\section*{Effective moment of a $^2\Pi$ molecule: finding the spin--orbit splitting from the susceptibility}

\subsection*{Result}

Let $A$ be the energy of the $^2\Pi_{3/2}$ level minus that of the $^2\Pi_{1/2}$ level, and let $x=A/kT$. The doublet is regular for $A>0$ and inverted for $A<0$. The effective moment $p$, in Bohr magnetons, is defined by the paramagnetic molar susceptibility in SI units,
\begin{equation}
\chi_m=\frac{C\,p^2}{T},\qquad C=\frac{\mu_0N_A\mu_B^2}{3k}.
\label{def}
\end{equation}
Then
\begin{equation}
p^2=\frac{4\left(1-e^{-x}+x e^{-x}\right)}{x\left(1+e^{-x}\right)}
=4\left[\frac{1}{1+e^{x}}+\frac{\tanh(x/2)}{x}\right].
\label{main}
\end{equation}

The premises are these:
\begin{itemize}
\item The molecular axis is a classical direction, with all orientations equally likely in zero field.
\item The field is weak, so that the response is linear.
\item The spin $g$ factor is 2.
\item Matrix elements to other electronic states are omitted.
\end{itemize}

At high temperature, $x\to0$ and $p^2\to4$. At low temperature, within the same premises, $p^2$ approaches $4/x$ for a regular doublet and 4 for an inverted one.

\textbf{Sign rule.} $p^2<4$ if $A>0$, and $p^2>4$ if $A<0$.

\textbf{Inversion.} For $A<0$ put $y=|A|/kT$ and $p^2=4G(y)$, where
\begin{equation}
G(y)=\frac{e^{y}}{e^{y}+1}+\frac{\tanh(y/2)}{y}.
\label{G}
\end{equation}
$G$ rises from 1 to a single maximum at $y_m=$ 2.30, where $p^2=$ 5.06, and then falls back towards 1. A value of $p^2$ between 4 and this maximum therefore belongs to two values of $|A|$.

$|A|/kT$ is varied in the figure, which shows $p^2$ from (\ref{main}) for an inverted and a regular doublet. The two curves start together at 4 and separate, the inverted one staying above this value and the regular one below it. A horizontal line drawn between 4 and the maximum cuts the inverted curve twice, once on each side of $y_m$.

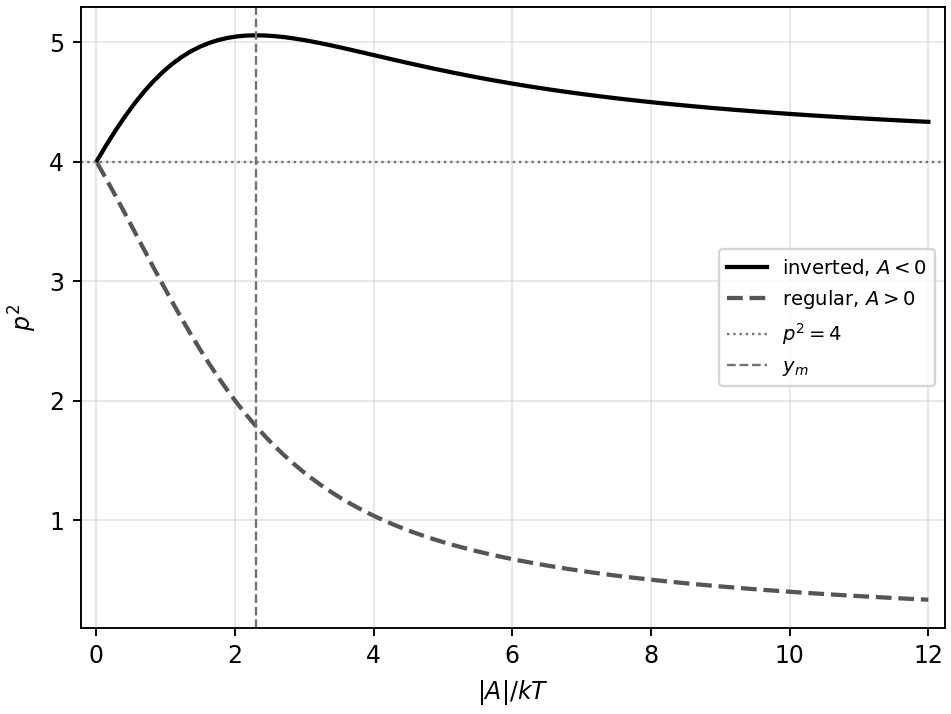

\textbf{Error law.} To first order,
\begin{equation}
\frac{\delta|A|}{|A|}=\frac{1}{s}\,\frac{\delta\chi_m}{\chi_m}+\left(1+\frac1s\right)\frac{\delta T}{T},
\qquad
s=\frac{y^2+2y-2\sinh y}{4y\,G(y)\cosh^2(y/2)}.
\label{err}
\end{equation}

\subsection*{Problem}

A gas of OH radicals from a plasma is modelled as $^2\Pi$ molecules that obey the premises above. The following paramagnetic susceptibilities per mole of radicals were made for this exercise and rounded as data are. The uncertainties are independent standard errors.

\begin{center}
\begin{tabular}{cc}
$T$ (K) & $\chi_m$ (mm$^3$/mol)\\ \hline
200 $\pm$ 0.2 & 37.53 $\pm$ 0.08\\
400 $\pm$ 0.4 & 17.46 $\pm$ 0.04
\end{tabular}
\end{center}

Find the sign and magnitude of $A$, with its standard error.

\subsection*{Solution}

\textbf{Sign.} Equation (\ref{def}) gives $p^2=\chi_mT/C$. Its relative variance is the sum of the relative variances of $\chi_m$ and $T$. The two readings give $p^2=$ 4.777 $\pm$ 0.011 and 4.444 $\pm$ 0.011. They exceed 4 by 69 and 40 standard errors. By the sign rule the doublet is inverted.

\textbf{Magnitude.} Solving $G(y)=p^2/4$ on each side of $y_m$ and setting $|A|=kTy$ gives two candidates per temperature. Their standard errors follow from (\ref{err}), with the two independent contributions added in quadrature.

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $|A|/hc$ (cm$^{-1}$), $y<y_m$ & $|A|/hc$ (cm$^{-1}$), $y>y_m$\\ \hline
200 & 140.1 $\pm$ 3.1 & 679 $\pm$ 12\\
400 & 137.3 $\pm$ 4.0 & 2499 $\pm$ 62
\end{tabular}
\end{center}

One splitting has to serve both temperatures. The two smaller candidates differ by 0.54 of their combined standard error. Each of the other three pairings differs by more than 10 combined standard errors. The smaller candidates are therefore selected.

For these, $1/s$ is 9.35 at 200 K and 11.5 at 400 K. This is the factor by which a relative error in $\chi_m$ grows on its way to $|A|$.

\textbf{Combination.} Let $a_i$ be the two selected values of $|A|/hc$ and $\sigma_i$ their standard errors. Minimising $\sum_i(a-a_i)^2/\sigma_i^2$ gives
\begin{equation}
a=\frac{\sum_i a_i/\sigma_i^2}{\sum_i1/\sigma_i^2},\qquad
\sigma_a=\left(\sum_i\frac1{\sigma_i^2}\right)^{-1/2}.
\end{equation}
The second formula follows from the first because the $a_i$ have independent errors, with the $\sigma_i$ held fixed. With the negative sign found above,
\begin{center}
$A/hc=-$139.0 $\pm$ 2.5 cm$^{-1}$.
\end{center}

\textbf{Check.} Inserted in (\ref{main}) and (\ref{def}), this splitting returns $\chi_m=$ 37.50 and 17.48 mm$^3$/mol. Both lie within one standard error of the data.

\subsection*{Proofs}

\textbf{Effective moment.} Let $\Lambda=\pm1$ and $\Sigma=\pm\frac12$ be the components of orbital and spin angular momentum along the axis, in units of $\hbar$. The spin--orbit energy $A\Lambda\Sigma$ is $A/2$ for $^2\Pi_{3/2}$ and $-A/2$ for $^2\Pi_{1/2}$. Each level has two states, so their total populations are
\begin{equation}
f_{3/2}=\frac{1}{1+e^{x}},\qquad f_{1/2}=\frac{1}{1+e^{-x}},\qquad
f_{1/2}-f_{3/2}=\tanh\frac x2 .
\end{equation}

The moment along the axis has magnitude $|\Lambda+2\Sigma|\mu_B$. This is $2\mu_B$ in $^2\Pi_{3/2}$ and zero in $^2\Pi_{1/2}$. A field along the axis thus gives the susceptibility per molecule
\begin{equation}
\chi_\parallel=\frac{4\mu_0\mu_B^2}{kT}\,f_{3/2}.
\end{equation}

Across the axis, the spin operator $2S_x/\hbar$ reverses $\Sigma$ at fixed $\Lambda$, with matrix element 1. It joins each $^2\Pi_{1/2}$ state to one $^2\Pi_{3/2}$ state at energy distance $A$. In a flux density $B$ the second-order shifts are $-\mu_B^2B^2/A$ for $^2\Pi_{1/2}$ and $+\mu_B^2B^2/A$ for $^2\Pi_{3/2}$. Van Vleck's formula then gives
\begin{equation}
\chi_\perp=\frac{2\mu_0\mu_B^2}{A}\left(f_{1/2}-f_{3/2}\right)
=\frac{2\mu_0\mu_B^2}{kT}\,\frac{\tanh(x/2)}{x}.
\end{equation}
The average over orientations is $(\chi_\parallel+2\chi_\perp)/3$. Multiplying by $N_A$ and comparing with (\ref{def}) gives the second form of (\ref{main}). A common denominator gives the first.

\textbf{Sign rule.} Subtracting 4 from (\ref{main}) leaves
\begin{equation}
p^2-4=-\frac{4\left(e^{-x}-1+x\right)}{x\left(1+e^{-x}\right)}.
\end{equation}
Since $e^{-x}>1-x$ for $x\neq0$, the difference has the sign opposite to that of $x$.

\textbf{Single maximum.} Differentiating (\ref{G}) gives
\begin{equation}
G'(y)=\frac{y^2+2y-2\sinh y}{4y^2\cosh^2(y/2)}.
\label{slope}
\end{equation}
The numerator vanishes when
\begin{equation}
\frac{\sinh y-y}{y^2}=\sum_{n=1}^{\infty}\frac{y^{2n-1}}{(2n+1)!}=\frac12 .
\end{equation}
The sum increases steadily from 0 without bound, so there is one positive root $y_m$. The slope is positive below it and negative above it.

\textbf{Error law.} From $4G(y)=\chi_mT/C$,
\begin{equation}
s\,\frac{\delta y}{y}=\frac{\delta\chi_m}{\chi_m}+\frac{\delta T}{T},\qquad s=\frac{yG'(y)}{G(y)}.
\end{equation}
Since $|A|=kTy$, adding $\delta T/T$ to $\delta y/y$ gives (\ref{err}), and (\ref{slope}) gives the stated $s$. At $y_m$ the slope is zero and $1/s$ diverges, so a reading there fixes no splitting to first order.